# Ortho–para weights and intensity alternation in symmetric linear molecules

## Statement

Two identical nuclei of spin $I$ have $(I+1)(2I+1)$ spin states that are symmetric under exchange, called **ortho**, and $I(2I+1)$ that are antisymmetric, called **para**. In a $\Sigma$ electronic state each rotational level $J$ combines with one of these sets. The size of that set is the nuclear spin weight

$$g_J=\tfrac12\,n\left[n+\varepsilon\eta(-1)^J\right],\qquad n=2I+1,\qquad \varepsilon=(-1)^{2I}. \tag{1}$$

Here $\eta=+1$ for $\Sigma_g^+$ and $\Sigma_u^-$, and $\eta=-1$ for $\Sigma_g^-$ and $\Sigma_u^+$.

| Electronic state | Nuclei | Even $J$ | Odd $J$ |
|---|---|---|---|
| $\Sigma_g^+$, $\Sigma_u^-$ | fermions (half-integer $I$) | para | ortho |
| $\Sigma_g^+$, $\Sigma_u^-$ | bosons (integer $I$) | ortho | para |
| $\Sigma_g^-$, $\Sigma_u^+$ | fermions | ortho | para |
| $\Sigma_g^-$, $\Sigma_u^+$ | bosons | para | ortho |

For $I>0$ the weights alternate in the ratio $(I+1)/I$. So do the strengths of successive rotational Raman lines, once the rotational line factor and the Boltzmann factor are divided out. For $I=0$ alternate levels are missing. The ortho-to-para weight ratio is 3:1 for H₂ and 2:1 for D₂.

## Premises and conventions

The internuclear vector is $\mathbf R=\mathbf R_1-\mathbf R_2=R\,\mathbf e$, with $\mathbf e$ a unit vector. The symbol $\mathbf r$ stands for all electron positions, measured from the midpoint of the nuclei. The molecular state is taken as the Born–Oppenheimer product

$$\Psi=\phi(\mathbf r;\mathbf R)\,v(R)\,Y_{JM}(\mathbf e)\,\chi$$

of a singlet $\Sigma$ electronic function, a vibrational function, a spherical harmonic and a nuclear spin function. The energy does not depend on $\chi$. The rotational energies are those of a rigid rotor, $E_J=BJ(J+1)$, with $B$ an energy.

The operation $(12)$ exchanges the positions and spins of the nuclei, and $E^*$ reverses all positions. The spin–statistics theorem requires $(12)\Psi=\varepsilon\Psi$.

Thermal equilibrium means a Boltzmann distribution over all allowed rotational and nuclear spin states, ortho and para alike, within one electronic and vibrational state. We write $\theta=B/k_B$ and $t=\theta/T$.

## Problem 1. Counting the spin states

Show that the symmetric and antisymmetric spin states number

$$g_{\rm o}=(I+1)(2I+1),\qquad g_{\rm p}=I(2I+1). \tag{2}$$

**Solution.** The $n^2$ products $|m_1,m_2\rangle$ form a basis, and $(12)$ turns each into $|m_2,m_1\rangle$. The $n$ products with $m_1=m_2$ are symmetric. The others fall into $n(n-1)/2$ pairs, each giving one symmetric and one antisymmetric combination,

$$\tfrac1{\sqrt2}\left(|m_1,m_2\rangle\pm|m_2,m_1\rangle\right).$$

The number of states with exchange eigenvalue $\lambda=\pm1$ is therefore

$$g(\lambda)=\tfrac12\,n(n+\lambda). \tag{3}$$

This is also the trace of the projector $\tfrac12[1+\lambda(12)]$, since the identity has trace $n^2$ and the exchange has trace $n$. Putting $n=2I+1$ gives (2), and $g_{\rm o}/g_{\rm p}=(I+1)/I$ for $I>0$.

## Problem 2. Exchange symmetry of the spatial function

Let $\eta_i=+1$ for a $g$ state and $-1$ for a $u$ state. Let $\eta_\sigma=\pm1$ for $\Sigma^\pm$. Show that $(12)$ multiplies the spatial function $\phi\,v\,Y_{JM}$ by $\eta(-1)^J$, where $\eta=\eta_i\eta_\sigma$.

**Solution.** The exchange sends $\mathbf R$ to $-\mathbf R$ and leaves $\mathbf r$ alone. The factor $v(R)$ is unchanged, and $Y_{JM}(-\mathbf e)=(-1)^JY_{JM}(\mathbf e)$.

The electronic labels are defined at fixed nuclei by

$$\phi(-\mathbf r;\mathbf R)=\eta_i\,\phi(\mathbf r;\mathbf R),\qquad \phi(\sigma\mathbf r;\mathbf R)=\eta_\sigma\,\phi(\mathbf r;\mathbf R),$$

where $\sigma$ is a reflection in a plane containing the axis. A $\Sigma$ function is invariant under rotations about the axis. Its phase for different axis directions can thus be fixed by $\phi(Q\mathbf r;Q\mathbf R)=\phi(\mathbf r;\mathbf R)$ for every rotation $Q$.

Choose for $Q$ the half-turn about the normal to the plane of $\sigma$. Then $Q=-\sigma$ and $Q\mathbf R=-\mathbf R$, so that

$$\phi(\mathbf r;-\mathbf R)=\phi(Q\mathbf r;\mathbf R)=\phi(-\sigma\mathbf r;\mathbf R)=\eta_i\eta_\sigma\,\phi(\mathbf r;\mathbf R).$$

Multiplying the three factors gives

$$(12)\,\phi\,v\,Y_{JM}=\eta(-1)^J\,\phi\,v\,Y_{JM}. \tag{4}$$

The operation $(12)^*=(12)E^*$ reverses $\mathbf r$ and keeps $\mathbf R$, so its eigenvalue is $\eta_i$. The parity, which is the eigenvalue of $E^*$, is then $\eta_\sigma(-1)^J$. These signs fix the species of the level in the permutation-inversion group $\{E,(12),E^*,(12)^*\}$.

## Problem 3. The weights

Prove (1) and the table, and treat the case $I=0$.

**Solution.** Let $\chi$ have exchange eigenvalue $\lambda$. By (4), the condition $(12)\Psi=\varepsilon\Psi$ reads $\lambda\,\eta(-1)^J=\varepsilon$. Each factor is $\pm1$, so

$$\lambda=\varepsilon\eta(-1)^J.$$

Inserting this in (3) gives (1). Counting the values of $M$ as well, the level has degeneracy $(2J+1)g_J$.

For $\eta=+1$ the ortho set, $\lambda=+1$, requires $(-1)^J=\varepsilon$. This means odd $J$ for fermions and even $J$ for bosons. For $\eta=-1$ the assignments are reversed, which completes the table.

For $I=0$ we have $n=1$ and $\varepsilon=+1$, so $g_J=\tfrac12[1+\eta(-1)^J]$. The odd levels are missing in $\Sigma_g^+$ and $\Sigma_u^-$ states, and the even levels in $\Sigma_g^-$ and $\Sigma_u^+$ states.

The exchange does not act on electron spin. For a multiplet whose electron spin is uncoupled from the axis, the same argument therefore holds with $J$ replaced by $N$, the quantum number of the angular momentum without spin.

## Problem 4. Several pairs of nuclei

A rigid linear molecule with a centre of inversion contains pairs $k$ of identical nuclei with spins $I_k$. Show that (1) holds with

$$n=\prod_k(2I_k+1),\qquad \varepsilon=\prod_k(-1)^{2I_k}.$$

**Solution.** Exchanging all pairs at once reverses $\mathbf e$, so (4) applies to this operation. The spin–statistics theorem supplies one factor $(-1)^{2I_k}$ for each pair. Any other permutation of identical nuclei turns the rigid frame into a differently numbered copy that does not overlap with it. Symmetrising or antisymmetrising over such copies leaves the number of states unchanged.

The spin space of the pairs has dimension $n^2$. The trace of the combined exchange is the product of the traces for the single pairs, which is $n$. The projector then gives (3), and (1) follows as in Problem 3. A central nucleus of spin $I_0$ is not moved and multiplies every weight by $2I_0+1$.

## Problem 5. Intensity alternation

Take the anisotropic polarisability proportional to $C_{2q}=\sqrt{4\pi/5}\,Y_{2q}(\mathbf e)$, with a coefficient independent of $J$ and of nuclear spin. Define the strength $A_J$ of the Raman line $J\to J+2$ as the Boltzmann factor of the initial level times the squared matrix element of $C_{2q}$, summed over $q$ and over all initial and final states. Show that

$$A_J=g_J\,S_J\,e^{-tJ(J+1)},\qquad S_J=\frac{3(J+1)(J+2)}{2(2J+3)}. \tag{5}$$

Then find the weight ratio from four successive lines without knowing $t$.

**Solution.** The operator does not act on $\chi$, so the sum over spin states gives $g_J$. The addition theorem for spherical harmonics reduces the remaining sum to an integral of Legendre polynomials:

$$\sum_{M,M',q}\left|\langle J'M'|C_{2q}|JM\rangle\right|^2=\frac{(2J+1)(2J'+1)}{2}\int_{-1}^{1}P_{J'}P_2P_J\,dx.$$

We have $P_2=(3x^2-1)/2$ and the recurrence $(2J+1)xP_J=(J+1)P_{J+1}+JP_{J-1}$. Applied twice, the recurrence shows that $P_2P_J$ is a combination of $P_{J+2}$, $P_J$ and $P_{J-2}$. Hence $J'-J$ is $0$ or $\pm2$, and each line stays within the ortho set or within the para set.

The coefficient of $P_{J+2}$ in $P_2P_J$ is

$$\frac{3(J+1)(J+2)}{2(2J+1)(2J+3)}.$$

With $\int_{-1}^1P_{J+2}^2\,dx=2/(2J+5)$, the sum for $J'=J+2$ equals $S_J$, which proves (5). The quantity $A_J\,e^{tJ(J+1)}/S_J$ is thus $g_J$ and alternates from line to line.

The line lies at the energy shift $E_{J+2}-E_J=B(4J+6)$. Neighbouring lines are $4B$ apart, or $8B$ apart when $I=0$ removes every second one.

For $I>0$ put $a_J=A_J/S_J$. For $J=0,1,2,3$ the values of $J(J+1)$ are $0,2,6,12$. The products $a_1^3a_3$ and $a_0a_2^3$ both contain the Boltzmann factor $e^{-18t}$, which cancels in their quotient:

$$\frac{g_{\rm odd}}{g_{\rm even}}=\left(\frac{a_1^3\,a_3}{a_0\,a_2^3}\right)^{1/4}. \tag{6}$$

## Problem 6. The equilibrium ortho-to-para ratio

For one pair of nuclei with $I>0$, show that the ratio $\rho$ of ortho to para molecules tends to $(I+1)/I$ as $T\to\infty$. Find its behaviour as $T\to0$.

**Solution.** Put $f(x)=(2x+1)e^{-tx(x+1)}$. Let $Z_{\rm o}$ and $Z_{\rm p}$ be the sums of $f(J)$ over the ortho and the para levels. Then

$$\rho=\frac{I+1}{I}\,\frac{Z_{\rm o}}{Z_{\rm p}}. \tag{7}$$

Each sum runs in steps of 2 from $J_0=0$ or $J_0=1$. A term $f(J)$ differs from half the integral of $f$ over $[J,J+2]$ by at most the variation of $f$ on that interval.

On $x\ge0$ the function has a single maximum, of height at most $f_{\max}=\sqrt{2/t}\;e^{t/4-1/2}$, so its total variation is at most $2f_{\max}$. Since $f$ is the derivative of $-e^{-tx(x+1)}/t$, either sum $Z$ obeys

$$\left|Z-\frac{e^{-tJ_0(J_0+1)}}{2t}\right|\le 2f_{\max}.$$

As $t\to0$ the product $t f_{\max}$ vanishes, so $tZ\to\tfrac12$ for both sums. Hence $Z_{\rm o}/Z_{\rm p}\to1$ and $\rho\to(I+1)/I$.

As $t\to\infty$ the even sum tends to 1 and the odd sum is asymptotic to $3e^{-2t}$. All molecules then collect in the set that contains $J=0$.

## Problem 7. H₂ and D₂

Take as given a ${}^1\Sigma_g^+$ state for both molecules, nuclear spins $I=\tfrac12$ for H and $I=1$ for D, and masses $m$ of 1.008 amu and 2.014 amu. Model both as rigid rotors with an assumed bond length $d$ of 0.75 Å. Find the weights, the first four Raman strengths at 300 K, and the equilibrium ratio $\rho$ at 20 K, 80 K and 300 K.

**Solution.** For both molecules $\eta=+1$.

For H₂, $n=2$ and $\varepsilon=-1$, so (1) gives $g_J=2-(-1)^J$. Odd levels are ortho with weight 3, and even levels are para with weight 1.

For D₂, $n=3$ and $\varepsilon=+1$, so $g_J=\tfrac32[3+(-1)^J]$. Even levels are ortho with weight 6, and odd levels are para with weight 3.

The weights do not depend on $d$, whereas the strengths and populations below belong to the model. The reduced mass is $m/2$, so $B=\hbar^2/(md^2)$. This gives $\theta$ = 85.6 K for H₂ and 42.8 K for D₂. At 300 K, equation (5) yields:

| $J$ | $S_J$ | $g_J$, H₂ | $A_J$, H₂ | $g_J$, D₂ | $A_J$, D₂ |
|---|---|---|---|---|---|
| 0 | 1 | 1 | 1 | 6 | 6 |
| 1 | 9/5 | 3 | 3.05 | 3 | 4.06 |
| 2 | 18/7 | 1 | 0.465 | 6 | 6.55 |
| 3 | 10/3 | 3 | 0.326 | 3 | 1.80 |

In the H₂ model the line from $J=3$ is weaker than the line from $J=2$ despite its larger weight, because of the Boltzmann factor. Equation (6) removes that factor and returns $g_{\rm odd}/g_{\rm even}$ = 3 for H₂ and 0.500 for D₂.

Equation (7) gives the equilibrium ratios:

| $T$ (K) | $\rho$, H₂ | $\rho$, D₂ |
|---|---|---|
| 20 | 0.00173 | 48.3 |
| 80 | 1.05 | 2.31 |
| 300 | 2.99 | 2.00 |

As $T\to0$, the ratio behaves as $9e^{-2t}$ for H₂ and as $\tfrac23e^{2t}$ for D₂. The equilibrium gases thus become pure para-H₂ and pure ortho-D₂. At 300 K both model ratios lie within one per cent of the spin-weight ratios: **3:1 in favour of odd $J$ for H₂, and 2:1 in favour of even $J$ for D₂**.

The temperature $T$ runs from 20 K to 300 K in the plot, which shows $\rho$ from (7) for both molecules at the fixed bond length $d$ = 0.75 Å, together with the two low-temperature forms. On warming, the ratios leave these forms and level off at the spin-weight ratios, H₂ rising to 3 and D₂ falling to 2. D₂ reaches its limit at a lower temperature because its $\theta$ is about half that of H₂.

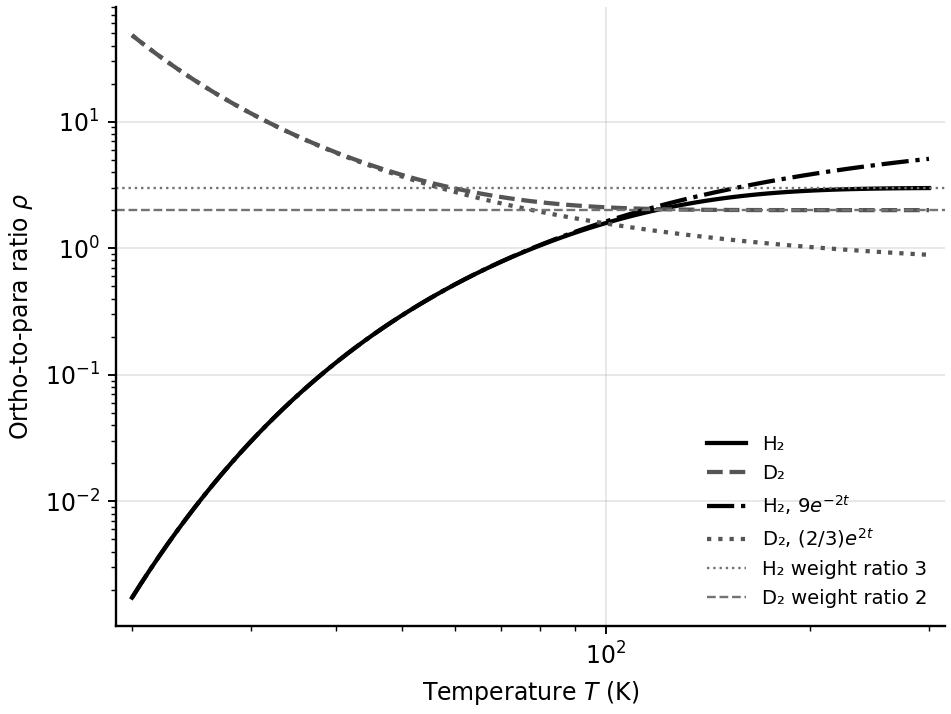

